# Does electron-hole scattering slow ambipolar diffusion? A photoexcited Ge layer at 77 K

## Problem

A light pulse creates electron-hole pairs in an undoped germanium layer at 77 K. After the pulse, the electron density $n$ and the hole density $p$ are equal. Electrons and holes scatter from the lattice, from impurities and from each other. The task is to find how the mutual scattering affects two quantities: the conductivity and the ambipolar diffusion coefficient.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature of lattice and carriers | $T$ | 77 K | given |
| Mean pair density | $n_0$ | 10¹⁶ cm⁻³ | given |
| Applied field, part 2 | $E$ | 1 V/cm | given |
| Period of the density pattern, part 3 | $\Lambda$ | 40 µm | given |
| Acceptor density, part 4 | $N_A$ | 10¹⁶ cm⁻³ | given |
| Electron mobility without electron-hole scattering | $\mu_{n0}$ | 3 × 10⁴ cm²/(V s) | assumed |
| Hole mobility without electron-hole scattering | $\mu_{p0}$ | 4 × 10⁴ cm²/(V s) | assumed |
| Electron-hole friction coefficient | $\xi$ | 3 × 10⁻⁴² kg m³/s | assumed |
| Relative permittivity | $\varepsilon_r$ | 16.2 | compiled 300 K value, Ioffe Institute |

The permittivity is assumed to keep its 300 K value at 77 K. Since the mobilities and $\xi$ are assumed, the numerical results belong to this model layer.

**Questions**

1. Derive the ambipolar diffusion coefficient $D_a$ at zero net current and evaluate it.
2. Derive the conductivity $\sigma$ at uniform pair density and evaluate it.
3. A periodic density pattern decays by diffusion. Find its decay time, and the error made if the drift mobilities from part 2 are put into the formula for $D_a$.
4. Repeat the diffusion calculation for a layer with ionised acceptors, where $p \neq n$.

## Model and conventions

All quantities vary along $x$. The elementary charge $e$ and both mobilities are positive, and $v_e$ and $v_h$ are the mean velocities of electrons and holes. The current density is

$$J = e\,(p v_h - n v_e).$$

The premises are:

- Both carrier gases obey Maxwell-Boltzmann statistics at the same uniform temperature, so their pressures are $nk_BT$ and $pk_BT$.
- Transport is slow enough for carrier inertia to be dropped.
- Electron-hole collisions exchange momentum through a friction force proportional to $v_e-v_h$. The coefficients $\xi$, $\mu_{n0}$ and $\mu_{p0}$ are constants.
- Recombination is left out.

The forces per unit volume then balance:

$$0=-enE-k_BT\frac{\partial n}{\partial x}-\frac{en}{\mu_{n0}}v_e-np\,\xi\,(v_e-v_h),$$

$$0=+epE-k_BT\frac{\partial p}{\partial x}-\frac{ep}{\mu_{p0}}v_h+np\,\xi\,(v_e-v_h).$$

The friction terms are equal and opposite, because what the electrons lose in momentum the holes gain.

## Solution

### Part 1: ambipolar diffusion

Set $p=n$. With no external circuit, $J=0$, and the definition of $J$ gives

$$v_e=v_h=v.$$

The friction force vanishes in each equation. Adding the two equations also removes the electric field:

$$0=-2k_BT\frac{\partial n}{\partial x}-en\,v\left(\frac{1}{\mu_{n0}}+\frac{1}{\mu_{p0}}\right).$$

Solving for the particle flux gives $nv=-D_a\,\partial n/\partial x$ with

$$\boxed{D_a=\frac{2k_BT}{e}\,\frac{\mu_{n0}\,\mu_{p0}}{\mu_{n0}+\mu_{p0}}}$$

The coefficient $\xi$ is absent. The two gases move together, so they exert no drag on each other.

**Numbers.** The thermal voltage is $k_BT/e$ = 6.64 mV. The mobility fraction $\mu_{n0}\mu_{p0}/(\mu_{n0}+\mu_{p0})$ is 1.71 × 10⁴ cm²/(V s). Twice the product of the two, with V × cm²/(V s) = cm²/s, is

$D_a$ = **227 cm²/s**.

**The internal field.** Putting $v$ back into the electron equation gives the field that holds the two gases together:

$$E=\frac{k_BT}{e}\,\frac{\mu_{p0}-\mu_{n0}}{\mu_{p0}+\mu_{n0}}\,\frac{1}{n}\frac{\partial n}{\partial x}.$$

It does not contain $\xi$ either. Part 3 uses this field to check the premise $p=n$.

### Part 2: conductivity

Now let the density be uniform, $n=p=n_0$, and apply a field $E$. The pressure terms vanish. Dividing each balance by $n_0$ gives

$$-eE=\frac{e}{\mu_{n0}}v_e+n_0\xi\,(v_e-v_h),\qquad eE=\frac{e}{\mu_{p0}}v_h-n_0\xi\,(v_e-v_h).$$

The sum of these equations is $v_e/\mu_{n0}+v_h/\mu_{p0}=0$, so $v_h=-(\mu_{p0}/\mu_{n0})\,v_e$. Substituting this into the first equation gives

$$v_e=-\frac{\mu_{n0}E}{1+s},\qquad v_h=\frac{\mu_{p0}E}{1+s},\qquad s=\frac{n_0\xi\,(\mu_{n0}+\mu_{p0})}{e}.$$

Both drift mobilities are reduced by the same factor $1+s$. The conductivity $\sigma=J/E$ is

$$\sigma=\frac{e n_0(\mu_{n0}+\mu_{p0})}{1+s},$$

and its reciprocal separates into two resistivities:

$$\boxed{\frac{1}{\sigma}=\frac{1}{e n_0(\mu_{n0}+\mu_{p0})}+\frac{\xi}{e^2}}$$

**Numbers.**

- The drag parameter is $s$ = 1.31, a pure number.
- Without drag the conductivity would be $\sigma_0=en_0(\mu_{n0}+\mu_{p0})$ = 112 S/cm, a resistivity of 0.00892 Ω cm.
- The friction adds $\xi/e^2$ = 0.0117 Ω cm.
- The total resistivity is 0.0206 Ω cm, so $\sigma$ = **48.5 S/cm**.

At 1 V/cm the electrons drift at 1.30 × 10⁴ cm/s against the field and the holes at 1.73 × 10⁴ cm/s along it. The current density is $J=\sigma E$ = 48.5 A/cm².

**Dependence on density.** With the coefficients held constant, the first resistivity falls as $1/n_0$ while the second stays. The conductivity therefore approaches $e^2/\xi$ = 85.6 S/cm at high density, within the premises of the model. The diffusion coefficient does not change:

| $n_0$ (cm⁻³) | $\sigma_0$, no drag (S/cm) | $\sigma$, with drag (S/cm) | $D_a$ (cm²/s) |
|---|---|---|---|
| 10¹⁵ | 11.2 | 9.92 | 227 |
| 10¹⁶ | 112 | 48.5 | 227 |
| 10¹⁷ | 1120 | 79.5 | 227 |

### Part 3: decay of a density pattern

Let the initial density be $n_0+\delta\cos kx$, with $k=2\pi/\Lambda$ and $\delta\ll n_0$. Particle conservation, $\partial n/\partial t=-\partial(nv)/\partial x$, and the flux from part 1 give

$$\frac{\partial n}{\partial t}=D_a\frac{\partial^2 n}{\partial x^2}.$$

Its solution is

$$n(x,t)=n_0+\delta\,e^{-t/\tau}\cos kx,\qquad \tau=\frac{1}{D_ak^2}=\frac{\Lambda^2}{4\pi^2D_a}.$$

For $\Lambda$ = 40 µm, the wave number is $k$ = 1570 cm⁻¹ and the decay time is $\tau$ = **1.78 ns**.

**The tempting error.** Suppose that the reduced drift mobilities $\mu_{n0}/(1+s)$ and $\mu_{p0}/(1+s)$ are inserted into the boxed formula for $D_a$. The result is

$$D_{\text{wrong}}=\frac{D_a}{1+s},$$

which is 98.5 cm²/s. The predicted decay time becomes 4.12 ns, too long by the factor $1+s$ = 2.31.

The error comes from the directions of the forces. Write the velocities at $n=p=n_0$ as responses to the forces $F_e$ and $F_h$ on one electron and one hole:

$$\begin{pmatrix}v_e\\v_h\end{pmatrix}=\frac{\mu_{n0}\mu_{p0}}{e^2(1+s)}\begin{pmatrix}e/\mu_{p0}+n_0\xi & n_0\xi\\ n_0\xi & e/\mu_{n0}+n_0\xi\end{pmatrix}\begin{pmatrix}F_e\\F_h\end{pmatrix}.$$

An electric field gives $F_e=-F_h$, and the off-diagonal drag terms oppose the motion. A common density gradient gives equal pressure forces on the two carriers, and the same terms assist it. A drift mobility, which describes the first case, cannot stand in for the response in the second.

**Check of neutrality.** To first order in $\delta$, the internal field from part 1 and Poisson's equation, $\varepsilon_r\varepsilon_0\,\partial E/\partial x=e(p-n)$, give the ratio of the charge imbalance to the density modulation:

$$\left|\frac{p-n}{n-n_0}\right|=\frac{\varepsilon_r\varepsilon_0k_BT}{e^2n_0}\,k^2\,\frac{|\mu_{p0}-\mu_{n0}|}{\mu_{p0}+\mu_{n0}}.$$

The value is 2.1 × 10⁻⁶, far below one, so setting $p=n$ is consistent for this pattern.

### Part 4: a layer with acceptors

Let all acceptors be ionised and uniformly distributed, so that neutrality requires $p=n+N_A$ and $\partial p/\partial x=\partial n/\partial x$. For comparison, $\mu_{n0}$, $\mu_{p0}$ and $\xi$ are assumed to keep their values.

Zero current now means equal fluxes, $nv_e=pv_h=\Gamma$, and hence unequal velocities. The friction force per volume becomes

$$np\,\xi\left(\frac{\Gamma}{n}-\frac{\Gamma}{p}\right)=\xi\,(p-n)\,\Gamma.$$

Multiply the electron balance by $p$ and the hole balance by $n$, then add. The field cancels:

$$0=-(n+p)k_BT\frac{\partial n}{\partial x}-\Gamma\left[\frac{ep}{\mu_{n0}}+\frac{en}{\mu_{p0}}+\xi\,(p-n)^2\right].$$

With $\Gamma=-D\,\partial n/\partial x$ this gives

$$\boxed{D=\frac{k_BT}{e}\,\frac{n+p}{\dfrac{p}{\mu_{n0}}+\dfrac{n}{\mu_{p0}}+\dfrac{\xi\,(p-n)^2}{e}}}$$

Two limits connect this result with the earlier one:

- At $p=n$ the friction term vanishes and $D=D_a$. Since the term is quadratic in $p-n$, a small imbalance changes its contribution in second order.
- For $n\to0$ at fixed $p$, $D\to k_BT/(e/\mu_{n0}+p\xi)$. Minority electrons diffuse through a hole gas that drags on them, and $\xi$ enters in full.

**Numbers.** At $n$ = 10¹⁶ cm⁻³ and $p$ = 2.00 × 10¹⁶ cm⁻³, the formula gives $D$ = **180 cm²/s**. With $\xi=0$ it would give 217 cm²/s, so friction lowers the diffusion coefficient by 17.0 % in this layer.

The plot below shows $D$ against the acceptor density $N_A$, with and without friction, at 77 K and a fixed electron density $n$ = 10¹⁶ cm⁻³, with the mobilities and $\xi$ as in the data table. The two curves start together at $N_A=0$, where $p=n$, and separate as the acceptors make the hole density exceed the electron density.

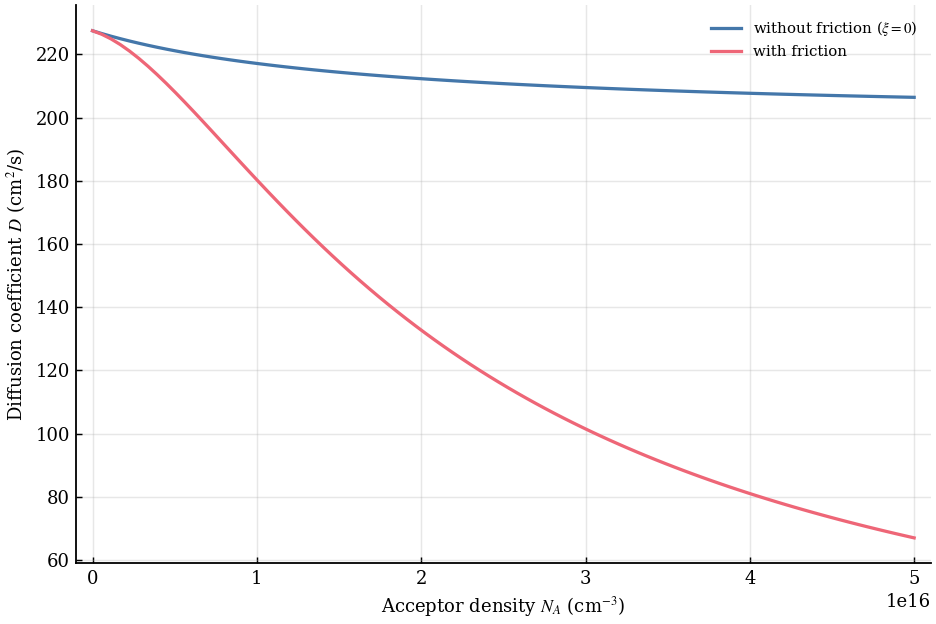

## Result

| Quantity | Without friction | With friction |
|---|---|---|
| $\sigma$ at $n=p$ | 112 S/cm | 48.5 S/cm |
| $D_a$ at $n=p$ | 227 cm²/s | 227 cm²/s |
| $D$ with acceptors | 217 cm²/s | 180 cm²/s |

For equal densities, a diffusion calculation takes the mobilities set by lattice and impurity scattering, and a conductivity calculation takes those mobilities together with the resistivity $\xi/e^2$.